Question: Where do the point-charge Dq and its geometry factors come from?

I am building a point-charge model of Co²⁺ on the tetrahedral and octahedral sites of a spinel-type memory oxide. My notes say that six charges −Ze at distance R put the d levels at +6Dq and −4Dq, with Dq proportional to ⟨r⁴⟩/R⁵, and that a tetrahedron, a cube and a cuboctahedron give −4/9, −8/9 and −1/2 of the octahedral splitting. Can this be derived in two independent ways, so that I can see which assumption carries which part? And may I use −4/9 to compare the two spinel sites?

Answer

With energies measured from the mean of the five d levels, the result for all four arrangements is

E(e) = +6Dq,  E(t₂) = −4Dq,  Dq = g·Ze²⟨r⁴⟩/(4πε₀·6R⁵),  (1)

where g is 1 for the octahedron, −4/9 for the tetrahedron, −8/9 for the cube and −1/2 for the cuboctahedron. These factors compare sites at equal Z, R and ⟨r⁴⟩. For two sites of different size, the factor R⁻⁵ enters as well.

Common premises

Use SI units, let e be the elementary charge, take Z > 0 and write K = Ze²/(4πε₀). The metal nucleus is at the origin. The electron is at distance r in the direction of the unit vector u = (x, y, z), so x² + y² + z² = 1. There are N fixed charges −Ze, the ligands, at distance R in the directions of unit vectors n = (n₁, n₂, n₃). The potential energy of the electron is

V = K Σ 1/|ru − Rn|,

where Σ runs over the ligands. Their directions are:

• Octahedron, N = 6: (±1, 0, 0) and permutations.
• Cube, N = 8: (±1, ±1, ±1)/√3.
• Tetrahedron, N = 4: the cube directions with n₁n₂n₃ > 0.
• Cuboctahedron, N = 12: (±1, ±1, 0)/√2 and permutations.

The five orbitals are f(r)d(u)/√(4π), with one real radial function normalised by ∫f²r² dr = 1, and ⟨rᵏ⟩ = ∫rᵏf²r² dr. Take f to be independent of the ligands and to vanish beyond some radius smaller than R. The angular functions, each with mean square 1 on the sphere, are

d(z²) = (√5/2)(3z² − 1),
d(x²−y²) = (√15/2)(x² − y²),
d(xy) = √15 xy,  d(yz) = √15 yz,  d(zx) = √15 zx.

We work in first-order degenerate perturbation theory, so the levels are the eigenvalues of the 5 × 5 matrix of V.

Each arrangement is invariant under the tetrahedral group Td. The first two functions span its irreducible representation e and the last three span t₂; with a centre of inversion the labels become eg and t₂g. The two representations are inequivalent and each occurs once. By Schur's lemma the matrix is therefore diagonal, with one value W(e) twice and another value W(t₂) three times.

Define the signed quantity Dq by 10Dq = W(e) − W(t₂), and let E be W minus the mean of the five levels. Then 2E(e) + 3E(t₂) = 0, which gives E(e) = +6Dq and E(t₂) = −4Dq. It remains to calculate Dq.

Route 1: expand the total potential in multipoles

Step 1. Select the terms. Since r < R wherever f is nonzero, the generating function of the Legendre polynomials gives

1/|ru − Rn| = sum over k ≥ 0 of (rᵏ/Rᵏ⁺¹) Pₖ(u·n).

A product of two d functions is an even polynomial of degree at most four, so on the sphere it is a combination of harmonics of ranks 0, 2 and 4. The function Pₖ(u·n) has rank k. By orthogonality, every other k drops out of the matrix, including the odd terms of the tetrahedron. The term k = 0 is the common shift NK/R.

Step 2. Sum over the ligands. The twofold rotations about the coordinate axes cancel every monomial in n₁, n₂, n₃ of degree two or four that contains an odd power. The threefold rotations make the three axes equivalent. Hence Σ(u·n)² = N/3, and with P₂(c) = (3c² − 1)/2 we get ΣP₂(u·n) = 0.

For k = 4, define

s = n₁⁴ + n₂⁴ + n₃⁴,  S = x⁴ + y⁴ + z⁴.

Within one arrangement s is the same for all ligands. Squaring n₁² + n₂² + n₃² = 1 and using the equivalence of the axes gives Σn₁⁴ = Ns/3 and Σn₁²n₂² = N(1 − s)/6. Likewise x²y² + y²z² + z²x² = (1 − S)/2. The mixed terms of (u·n)⁴ carry the multinomial coefficient 6, so

Σ(u·n)⁴ = N[sS/3 + (1 − s)(1 − S)/2]
= N[(5/6)(s − 3/5)(S − 3/5) + 1/5].

Insert this in P₄(c) = (35c⁴ − 30c² + 3)/8. The constants cancel, since 35/5 − 30/3 + 3 = 0, and the rank-4 potential is

V₄ = (35/4) g (Kr⁴/R⁵)(S − 3/5),  with g = N(5s − 3)/12.  (2)

The arrangement enters through the single number g:

• Octahedron: N = 6, s = 1, g = 1.
• Tetrahedron: N = 4, s = 1/3, g = −4/9.
• Cube: N = 8, s = 1/3, g = −8/9.
• Cuboctahedron: N = 12, s = 1/2, g = −1/2.

Step 3. Take the matrix elements. For even i, j and l, the average of xⁱyʲzˡ over the sphere is

(i − 1)!!(j − 1)!!(l − 1)!!/(i + j + l + 1)!!,

with (−1)!! = 1. Denote this average by av. Then

av(x²y²S) = (15 + 15 + 3)/945 = 33/945,
av(x⁴S) = av(y⁴S) = (105 + 9 + 9)/945 = 123/945.

It follows that

av[d(xy)² S] = 15·33/945 = 11/21,
av[d(x²−y²)² S] = (15/4)(2·123 − 2·33)/945 = 5/7.

Subtracting 3/5 leaves −8/105 for t₂ and 4/35 for e. Multiplying by the prefactor in (2) and averaging over r gives

E(e) = gK⟨r⁴⟩/R⁵,  E(t₂) = −(2/3)gK⟨r⁴⟩/R⁵.

These are +6Dq and −4Dq with Dq = gK⟨r⁴⟩/(6R⁵), which is (1). The t₂ level lies lower in the octahedron, and the e level lies lower in the other three arrangements.

Route 2: solve for one ligand, then rotate and add

Step 1. Integrate the Coulomb energy of one ligand directly. Take the polar axis through the ligand. Its potential does not depend on the azimuth, so its matrix is diagonal in the magnetic quantum number m, with equal entries for ±m. Call the energies εσ, επ and εδ for |m| = 0, 1 and 2.

Let c be the cosine of the electron's polar angle. Averaging the squared d functions over the azimuth gives the probability densities on −1 ≤ c ≤ 1:

wσ = (5/8)(3c² − 1)²,
wπ = (15/4)c²(1 − c²),
wδ = (15/16)(1 − c²)².

With τ = r/R < 1, the distance from electron to ligand is R√(1 + τ² − 2τc). We therefore need, for p = 0, 2 and 4,

Jₚ = ∫ cᵖ dc/√(1 + τ² − 2τc),  from c = −1 to 1.

Substitute √(1 + τ² − 2τc) = 1 + τv. Then c = τ(1 − v²)/2 − v and dc = −(1 + τv)dv, so the square root cancels. Because τ < 1, the limits c = ∓1 become v = ±1, and

Jₚ = ∫ [τ(1 − v²)/2 − v]ᵖ dv,  from v = −1 to 1.

Odd powers of v integrate to zero. The integrals of (1 − v²)², v²(1 − v²)² and (1 − v²)⁴ are 16/15, 16/105 and 256/315, so

J₀ = 2,
J₂ = 2/3 + 4τ²/15,
J₄ = 2/5 + 8τ²/35 + 16τ⁴/315.

The three densities call for the combinations (5/8)(9J₄ − 6J₂ + J₀), (15/4)(J₂ − J₄) and (15/16)(J₀ − 2J₂ + J₄). Average them over r and write a₂ = ⟨r²⟩/R² and a₄ = ⟨r⁴⟩/R⁴:

εσ = (K/R)(1 + 2a₂/7 + 2a₄/7),
επ = (K/R)(1 + a₂/7 − 4a₄/21),
εδ = (K/R)(1 − 2a₂/7 + a₄/21).  (3)

Step 2. Rotate. Let a ligand lie at angle β to the z axis. Choose local axes with z′ along n and z = z′cos β − x′sin β. Substituting in d(z²) and using x′² + y′² + z′² = 1 gives

d(z²) = ½(3cos²β − 1) d(z′²) − √3 sin β cos β d(z′x′) + (√3/2) sin²β d(x′²−y′²).

The three functions on the right are of σ, π and δ type for this ligand, and its matrix is diagonal in them. With C = cos²β, adding the ligands gives

W(e) = Σ [(3C − 1)²εσ/4 + 3C(1 − C)επ + 3(1 − C)²εδ/4].  (4)

The trace of one ligand's matrix is unchanged by rotation, so W(t₂) follows from

2W(e) + 3W(t₂) = N(εσ + 2επ + 2εδ).  (5)

Step 3. Evaluate (4) and (5) for each arrangement, with the abbreviation Δ = 3εσ − 4επ + εδ.

The octahedron has two ligands with C = 1 and four with C = 0:

W(e) = 3εσ + 3εδ,
W(t₂) = 4επ + 2εδ,
10Dq = Δ.

The tetrahedron has four ligands with C = 1/3:

W(e) = (8/3)επ + (4/3)εδ,
W(t₂) = (4/3)εσ + (8/9)επ + (16/9)εδ,
10Dq = −(4/9)Δ.

The cube has eight ligands with C = 1/3. Both levels are twice those of the tetrahedron, and 10Dq = −(8/9)Δ.

The cuboctahedron has four ligands with C = 0 and eight with C = 1/2:

W(e) = (3/2)εσ + 6επ + (9/2)εδ,
W(t₂) = 3εσ + 4επ + 5εδ,
10Dq = −(1/2)Δ.

Step 4. Insert (3) in Δ. The constant terms give 3 − 4 + 1 = 0, and the coefficient of a₂ is (6 − 4 − 2)/7 = 0. The coefficient of a₄ is (18 + 16 + 1)/21 = 5/3. Hence

Δ = (5/3)K⟨r⁴⟩/R⁵,  Dq = gΔ/10 = gK⟨r⁴⟩/(6R⁵),

which is (1) again, with the same four values of g.

What each route assumes

Both routes use first-order theory within one d shell, a common radial function, and identical fixed ligands in the undistorted arrangement. Both use Schur's lemma to reduce the matrix to two numbers.

Route 1 uses the Coulomb law and the confinement of the electron to r < R from its first line, in the Legendre expansion. It needs no assumption that r/R is small, because the ranks above four have zero matrix elements. The geometry enters through the second and fourth moments of the ligand directions.

Route 2 separates the premises. Its steps 2 and 3 require that the ligand contributions add, that each is axial with energies εσ, επ and εδ, and that these three energies are the same for all ligands in the arrangements compared. The ratios −4/9, −8/9 and −1/2 therefore hold for any perturbation with these properties and Δ ≠ 0. The Coulomb law and the confinement enter in step 1, and they supply the factor ⟨r⁴⟩/(6R⁵).

In either route, changing R at fixed Z and f gives

d ln|Dq|/d ln R = −5.

This exponent needs more premises than the ratios do. To see it, let f extend to the ligands and replace each charge by a contact potential λδ³(ru − Rn). The π and δ functions vanish on the ligand axis, so επ = εδ = 0 and εσ = 5λf(R)²/(4π). The ratios are unchanged, but the splitting now varies with distance as f(R)².

Co²⁺ on the two spinel sites

Model the anions of the spinel as an undistorted face-centred cubic lattice of cube edge b, and keep the nearest anions of each site as its point charges. With an anion at the origin, the octahedral site at (b/2, 0, 0) has six neighbours at Rₒ = b/2. The tetrahedral site at (b/4, b/4, b/4) has four at Rₜ = √3 b/4. For the same Z and f on both sites, (1) gives

Dqₜ/Dqₒ = −(4/9)(Rₒ/Rₜ)⁵ = −(4/9)(2/√3)⁵ = −0.912.

So −4/9 by itself does not compare the two sites: the shorter distance multiplies it by 2.05.

Take the assumed model parameters Z = 2, b = 0.4 nm and ⟨r⁴⟩ = 0.3 Å⁴. The model then gives:

• Octahedral site: Rₒ = 0.200 nm, 10Dqₒ = 0.450 eV.
• Tetrahedral site: Rₜ = 0.173 nm, 10Dqₜ = −0.411 eV.
• A tetrahedron at the distance Rₒ: 10Dq = −0.200 eV.

Reducing b by 1 % raises the magnitude of both site splittings by 5.15 %.

For Co²⁺, take the configuration 3d⁷ and assume a single determinant of spin 3/2. Five electrons of one spin fill the five orbitals and contribute zero relative to the mean level. Put the other two in the lower level. The crystal-field energy, measured from each site's own mean level, is then

octahedral, t₂g⁵eg²:  2(−4Dqₒ) = −8Dqₒ = −0.360 eV,
tetrahedral, e⁴t₂³:  2(6Dqₜ) = 12Dqₜ = −0.493 eV.

The two are equal when 12(4/9)(Rₒ/Rₜ)⁵ = 8, that is, at Rₜ/Rₒ = (2/3)^(1/5) = 0.922. At equal distances the tetrahedral value would be −0.240 eV, and this term would favour the octahedral site. The model lattice has Rₜ/Rₒ = √3/2 = 0.866, below the crossing, so there it favours the tetrahedral site.

How much smaller must the tetrahedral site be for the crystal field to favour it? The plot shows the tetrahedral energy 12Dqₜ against Rₜ/Rₒ, with Z = 2, ⟨r⁴⟩ = 0.3 Å⁴ and Rₒ = 0.200 nm held fixed, so that the octahedral energy stays at −0.360 eV. As the tetrahedron shrinks, its energy grows in magnitude as Rₜ⁻⁵, passes below the octahedral value at Rₜ/Rₒ = 0.922 and reaches −0.493 eV at the model lattice's ratio of 0.866.

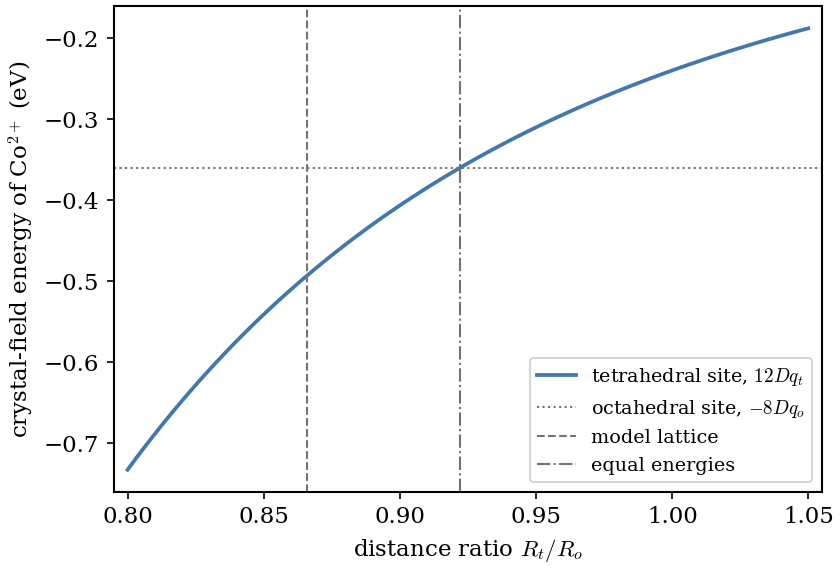

